# Energy drift of Born–Oppenheimer dynamics as an effective friction

## Problem

Each self-consistent-field (SCF) cycle of a Born–Oppenheimer trajectory starts from the density of the previous time step and reduces the density error by a factor $c$.

- (a) Show that the force error acts as a friction, and find the energy drift.
- (b) Identify the dimensionless groups of one vibrational mode and obtain its decay rate.
- (c) Find the limits of weak and strong coupling to the density.
- (d) Find the limits $c\to0$ and $c\to1$ and the crossover between them.
- (e) Find the limits of small and large time step.
- (f) Evaluate the results for a model of the water monomer.

## Premises

1. The nuclei are classical, with coordinates $R$ and mass matrix $M$, and follow the Verlet algorithm with step $\Delta t$.
2. The Hartree–Fock energy is $E(R,\rho)$. The vector $\rho$ holds the independent real orbital-rotation parameters that fix the density, and the orbitals are orthonormal for every $R$ and $\rho$. Subscripts $R$ and $\rho$ denote partial derivatives.
3. The energy has a smooth minimum $\rho_0(R)$, where $E_\rho=0$ and $E_{\rho\rho}$ is positive definite. The Born–Oppenheimer surface is $U(R)=E(R,\rho_0(R))$.
4. The SCF cycle contracts all components of the error by the same constant $c$, with $0<c<1$, so that $\rho_n-\rho_0(R_n)=c\,[\rho_{n-1}-\rho_0(R_n)]$ at step $n$.
5. The force is $-E_R(R_n,\rho_n)$, kept to first order in the error $\delta_n=\rho_n-\rho_0(R_n)$.
6. The monitored energy is $\mathcal E=\tfrac12\dot R^{T}M\dot R+U(R)$.

## (a) Lag, friction and drift

Premise 4 gives $\delta_n=c\,[\delta_{n-1}-\rho_0(R_n)+\rho_0(R_{n-1})]$. The initial error decays as $c^n$, and what remains is

$$\delta_n=-\sum_{j\ge0}c^{\,j+1}\left[\rho_0(R_{n-j})-\rho_0(R_{n-j-1})\right].$$

Expanded about step $n$, the bracket is $\Delta t\,\dot\rho_0-(j+\tfrac12)\Delta t^2\ddot\rho_0+\dots$ The geometric series and its derivative then give

$$\delta=-\tau\dot\rho_0+\tau\left(\tau+\tfrac12\Delta t\right)\ddot\rho_0+\dots,\qquad \tau=\frac{c}{1-c}\,\Delta t. \tag{1}$$

The density lags by the time $\tau$. The first term suffices when $\dot\rho_0$ changes little during $\tau+\Delta t/2$.

Differentiating $E_\rho(R,\rho_0(R))=0$ gives $d\rho_0/dR=-E_{\rho\rho}^{-1}E_{\rho R}$. The force error $\Delta F=-E_{R\rho}\delta$ is therefore

$$\Delta F=-\Gamma\dot R,\qquad \Gamma=\tau K,\qquad K=E_{R\rho}E_{\rho\rho}^{-1}E_{\rho R}. \tag{2}$$

For any vector $v$, put $y=E_{\rho R}v$. Then $v^TKv=y^TE_{\rho\rho}^{-1}y\ge0$, so $K$ and $\Gamma$ are positive semidefinite. Differentiating $U$ twice gives $U_{RR}=E_{RR}-K$, which identifies $K$ as the stiffness removed by relaxation of the density.

The Verlet error is of second order in $\Delta t$. To first order the motion thus obeys $M\ddot R=-U_R-\Gamma\dot R$. Multiplying by $\dot R^T$ and averaging over the vibrations gives

$$\boxed{\left\langle\frac{d\mathcal E}{dt}\right\rangle=-\left\langle\dot R^T\Gamma\dot R\right\rangle\le0.} \tag{3}$$

The quantity being averaged has one sign, so the loss accumulates as a systematic drift.

## (b) Dimensional analysis and decay rate

From here on, take $E$ quadratic in $R$ and $\rho$, and take $U_{RR}$ and $K$ diagonal in the same normal modes. A mode with coordinate $q$ has mass $m$, curvature $k=m\omega^2$ and relaxation stiffness $K_q>0$. The units of $\rho$ cancel in $K$.

The five quantities $m$, $k$, $K_q$, $\Delta t$ and $c$ contain two dimensions, mass and time. By Buckingham's theorem they form three groups:

$$\theta=\omega\Delta t,\qquad \kappa=K_q/k,\qquad c.$$

Any decay rate is $\omega$ times a function of these. Two derived groups are

$$w=\frac{1-c}{c}=\frac{\Delta t}{\tau},\qquad x=\omega\tau=\frac{\theta}{w}.$$

Equation (2) gives $\ddot q+\gamma_0\dot q+\omega^2q=0$. For $\gamma_0<2\omega$ the squared amplitude decays at the **friction rate**

$$\gamma_0=\frac{K_q\tau}{m}=\kappa\omega^2\tau=\kappa\omega x. \tag{4}$$

To go beyond the expansion (1), write $\delta_n=-(d\rho_0/dq)\,u_n$, so that the force error is $-K_qu_n$. Premises 1 and 4 become

$$q_{n+1}-2q_n+q_{n-1}=-\theta^2(q_n+\kappa u_n),\qquad u_n=c\,(u_{n-1}+q_n-q_{n-1}).$$

Solutions proportional to $z^n$ have $u_n=c(z-1)q_n/(z-c)$, and $z$ is a root of

$$P(z)=\left[(z-1)^2+\theta^2z\right](z-c)+\kappa\theta^2c\,z(z-1). \tag{5}$$

Since $P(c)<0<P(1)$, a real root $z_3$ lies between $c$ and $1$. When the other two roots are a complex pair $z_\pm$, define the decay rate $\gamma$ of the squared amplitude by $|z_\pm|^2=e^{-\gamma\Delta t}$. The product of the three roots is $c$, so $e^{\gamma\Delta t}=z_3/c$. Rearranging $P(z_3)=0$ gives

$$e^{\gamma\Delta t}=\frac{z_3}{c}=1+\kappa\theta^2f(z_3),\qquad f(z)=\frac{z(1-z)}{(1-z)^2+\theta^2z}. \tag{6}$$

## (c) Weak and strong coupling

**Small $\kappa$.** For $\theta<2$ and $\kappa\to0$ the pair is complex and $z_3\to c$. One iteration of (6) gives $z_3\approx c+\kappa\theta^2cf(c)$. Inserting this and expanding the logarithm yields

$$\gamma=\gamma_1\left[1+\kappa\theta^2\left(cf'(c)-\tfrac12f(c)\right)+O(\kappa^2\theta^4)\right], \tag{7}$$

$$\gamma_1=\frac{\kappa\theta^2f(c)}{\Delta t}=\frac{\kappa\omega x}{1+\theta x+x^2}. \tag{8}$$

The rate $\gamma_1$ reduces to $\gamma_0$ when $\theta x+x^2=c\theta^2/(1-c)^2\ll1$. It is unchanged under $x\to1/x$, so at weak coupling a long lag damps as slowly as the reciprocal short one.

**Large $\kappa$.** For $x\ll1$ and $\theta\ll1$, the friction equation holds on the time scale $1/\omega$. It is critically damped at $\gamma_0=2\omega$, which places the crossover from vibration to creep at $\kappa x=2$.

To find the slow root beyond this crossover, put $z_3=1-\eta$ in $P(z_3)=0$:

$$w-(1+w)\eta=\frac{\kappa\eta}{1+\epsilon},\qquad \epsilon=\frac{\eta^2}{\theta^2(1-\eta)}.$$

Solving at $\epsilon=0$ and iterating once gives

$$\eta\approx\frac{w}{1+\kappa+w}\left[1+\frac{\kappa\,\epsilon_0}{1+\kappa+w}\right],\qquad \epsilon_0=\frac{1}{x^2(1+\kappa)(1+\kappa+w)}. \tag{9}$$

The correction is small when $(1+\kappa)x\gg1$. If also $w\ll1+\kappa$, this root relaxes in the time $\Delta t/\eta\approx(1+\kappa)\tau$. For large $\kappa$ that is the creep time $K_q\tau/k$, the friction coefficient divided by the curvature.

## (d) Tight and loose convergence

**Small $c$.** Here $f(z)=z+(1-\theta^2)z^2+\dots$ and $z_3=c+\kappa\theta^2c^2+\dots$ At fixed $\theta<2$, equation (6) gives

$$\gamma=\kappa\omega^2\Delta t\,c\left[1+\left(1-\theta^2+\tfrac12\kappa\theta^2\right)c+O(c^2)\right]. \tag{10}$$

The leading term agrees with (4) without the requirement $\theta\ll1$. If a cycle consists of $p$ iterations that each contract the error by $\lambda$, then $c=\lambda^p$, and the drift falls exponentially with $p$.

**$c$ close to 1.** At $c=1$ the cubic factorises:

$$P(z)=(z-1)\left[(z-1)^2+(1+\kappa)\theta^2z\right].$$

For $(1+\kappa)\theta^2<4$ the second factor describes an undamped Verlet oscillator with the frozen-density curvature $k+K_q$. Near this limit, (9) gives $\eta=w/(1+\kappa+w)+O(w^3)$, and hence

$$\gamma\Delta t=\ln(1+w)-\ln\left(1+\frac{w}{1+\kappa}\right)+O(w^3).$$

Expanding the logarithms gives

$$\gamma=\frac{\kappa}{(1+\kappa)\tau}\left[1-\frac{2+\kappa}{2(1+\kappa)}\,w+O(w^2)\right]. \tag{11}$$

At fixed $k$ and $K_q$, the leading term is proportional to $1/\tau$ and independent of the mass, whereas $\gamma_0$ is proportional to $\tau/m$.

**Crossover.** Suppose the pair stays complex while $c$, and with it $z_3$, runs from 0 to 1. The substitution $z=1/(1+b)$ turns $f$ into $1/(b+\theta^2+\theta^2/b)$, which is largest at $b=\theta$. Equation (6) then gives the largest rate and its position:

$$\gamma_{\max}=\frac{1}{\Delta t}\ln\left(1+\frac{\kappa\theta}{2+\theta}\right),\qquad c_*=\frac{2+\theta}{(1+\theta)(2+\theta+\kappa\theta)}. \tag{12}$$

For $\kappa\to0$ this is $c_*=1/(1+\theta)$, or $\omega\tau=1$.

## (e) Small and large time step

**Small $\theta$.** At fixed $c$ and $\kappa$, the combination $cf'-f/2$ tends to $c(1+c)/[2(1-c)^2]$. Equations (7) and (8) give

$$\gamma=\gamma_0\left[1+\frac{c\,\theta^2}{(1-c)^2}\left(\frac{\kappa(1+c)}{2}-1\right)+O(\theta^4)\right]. \tag{13}$$

The drift rate is linear in $\Delta t$. The negative correction comes from the denominator of (8). The positive correction equals $\kappa\omega^2\tau(\tau+\Delta t/2)$ and follows from the second term of (1), which lowers the mass by $K_q\tau(\tau+\Delta t/2)$.

**Drift against bounded oscillation.** With a converged density and the velocity $v_n=(q_{n+1}-q_{n-1})/(2\Delta t)$, the Verlet map conserves

$$\tfrac12mv_n^2+\tfrac12k\left(1-\tfrac14\theta^2\right)q_n^2.$$

The energy $\mathcal E$ exceeds this invariant by $k\theta^2q_n^2/8$, so it swings by the fraction $\theta^2/4$ of its largest value. For small $\theta$, the fractional loss $\gamma_0t$ reaches this swing at

$$t_\times=\frac{\theta^2}{4\gamma_0}=\frac{1-c}{4\kappa c}\,\Delta t. \tag{14}$$

The number of steps $t_\times/\Delta t$ depends on neither the frequency nor the time step.

**Crossover in $\theta$.** At fixed $c$, equation (8) reads $\gamma_1=\kappa\omega\,c(1-c)\theta/[(1-c)^2+c\theta^2]$. It peaks at $\theta=(1-c)/\sqrt c$, which lies below 2 for $c>3-2\sqrt2$. Well beyond the peak it falls as $\kappa(1-c)/\Delta t$.

**Large $\theta$.** Write $P=z^3+a_2z^2+a_1z+a_0$. By Jury's criterion, all roots lie inside the unit circle precisely when $P(1)>0$, $P(-1)<0$, $|a_0|<1$ and $|a_1-a_0a_2|<1-a_0^2$. From (5),

$$P(1)=\theta^2(1-c),\qquad P(-1)=2\kappa\theta^2c-(1+c)(4-\theta^2),$$

$$a_0=-c,\qquad a_1-a_0a_2=1-c^2-\kappa\theta^2c(1-c).$$

The first and third conditions hold for $0<c<1$. The fourth reduces to $\kappa\theta^2c<2(1+c)$, which follows from the second. The motion therefore decays for

$$\theta<\theta_{\max}=2\left(1+\frac{2\kappa c}{1+c}\right)^{-1/2}. \tag{15}$$

This limit is $2(1-\kappa c+\dots)$ for small $c$ and tends to $2/\sqrt{1+\kappa}$ as $c\to1$. Above it a root lies below $-1$ and the amplitude grows. At fixed $\theta$, the same inequality bounds the strong-coupling range of part (c).

## (f) Numbers for a model water monomer

Model one molecule of the process gas H₂O by a bend and two stretches, without translation or rotation, and take $\Delta t$ = 0.5 fs. The assumed wavenumbers $\tilde\nu$ are 1800 cm⁻¹ for the bend and 4000 cm⁻¹ for both stretches. The assumed coupling is $\kappa$ = 0.5 for every mode. All results below belong to this model.

With $\omega=2\pi c_0\tilde\nu$, where $c_0$ is the speed of light, the discriminant of (5) is negative for $0<c<1$ at both frequencies. The pair $z_\pm$ is thus complex, and (12) and (15) give:

| Quantity | Bend | Stretch |
|---|---|---|
| $\theta$ | 0.170 | 0.377 |
| $c_*$ | 0.823 | 0.673 |
| $\gamma_{\max}$ (ps⁻¹) | 76.7 | 153 |
| Largest stable step, $c\to0$ (fs) | 5.90 | 2.65 |
| Largest stable step, $c\to1$ (fs) | 4.82 | 2.17 |

For a stretch, the friction rate (4), the weak-coupling rate (8) and the solution of (6) are:

| $c$ | $x$ | $\gamma_0$ (ps⁻¹) | $\gamma_1$ (ps⁻¹) | $\gamma$ (ps⁻¹) |
|---|---|---|---|---|
| 0.0001 | 3.77 × 10⁻⁵ | 0.0142 | 0.0142 | 0.0142 |
| 0.1 | 0.0419 | 15.8 | 15.5 | 15.6 |
| 0.5 | 0.377 | 142 | 111 | 116 |
| 0.9 | 3.39 | 1280 | 92.7 | 66.2 |
| 0.99 | 37.3 | 1.41 × 10⁴ | 9.99 | 6.68 |

The friction rate exceeds $\gamma$ by 1.3 % at $c$ = 0.1, and by a factor of 2100 at $c$ = 0.99. In the latter case (11) applies and gives 6.68 ps⁻¹.

**Drift.** Take $c$ = 0.0001, where (4) agrees with (6) to one part in $10^4$ for both frequencies. Let each mode start with energy $k_BT$ at $T$ = 300 K. Equation (3) gives the initial loss rate

$$-\left\langle\frac{d\mathcal E}{dt}\right\rangle=k_BT\left(\gamma_0^{\rm bend}+2\gamma_0^{\rm stretch}\right),$$

which is 0.808 meV/ps. Because $\gamma_0\propto\omega^2$ at equal $\kappa$, the stretches carry 91 % of it. The Verlet swing of a stretch is 3.5 % of its energy, and by (14) the drift reaches this size after 2.5 ps.

**Required convergence.** Allow a stretch to lose the fraction $\ell$ = 0.01 of its energy in $t$ = 10 ps. The permitted rate is $-\ln(1-\ell)/t$ = 0.00101 ps⁻¹, and (4) then requires $c$ to be at most 7.1 × 10⁻⁶. With an assumed contraction $\lambda$ = 0.5 per iteration, this takes 18 iterations per step.

By (11), the same decay rate occurs again at $1-c$ = 1.5 × 10⁻⁶. There the mode vibrates on the curvature $k+K_q$, which corresponds to 4900 cm⁻¹ instead of 4000 cm⁻¹. A small decay rate therefore indicates a converged density on the branch $c<c_*$, and a nearly frozen density on the branch $c>c_*$.

How does the decay rate pass from one branch to the other? The plot shows the solution of (6) and three approximations against the lag $x=\theta c/(1-c)$, for a stretch with $\theta$ = 0.377 and $\kappa$ = 0.5. The rate $\gamma$ rises along the friction line $\gamma_0$, peaks at 153 ps⁻¹ where $c=c_*$, and then falls as $1/x$ along the leading term of (11), while $\gamma_1$ follows the turnover but is too large by the factor $1+\kappa$ at long lag.

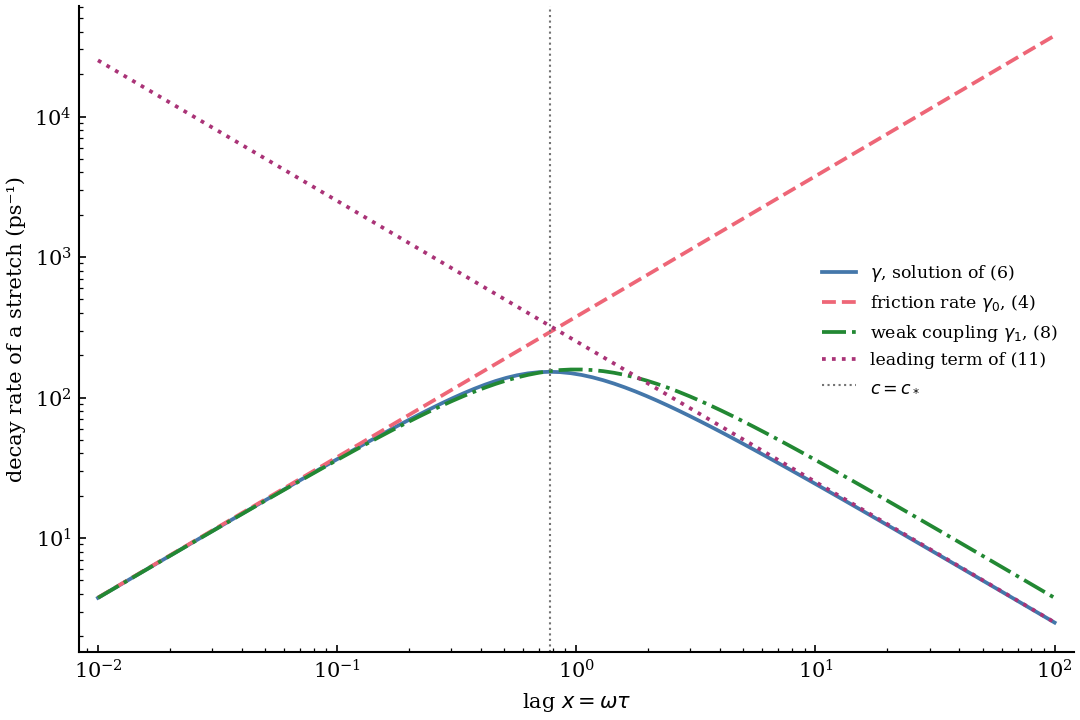

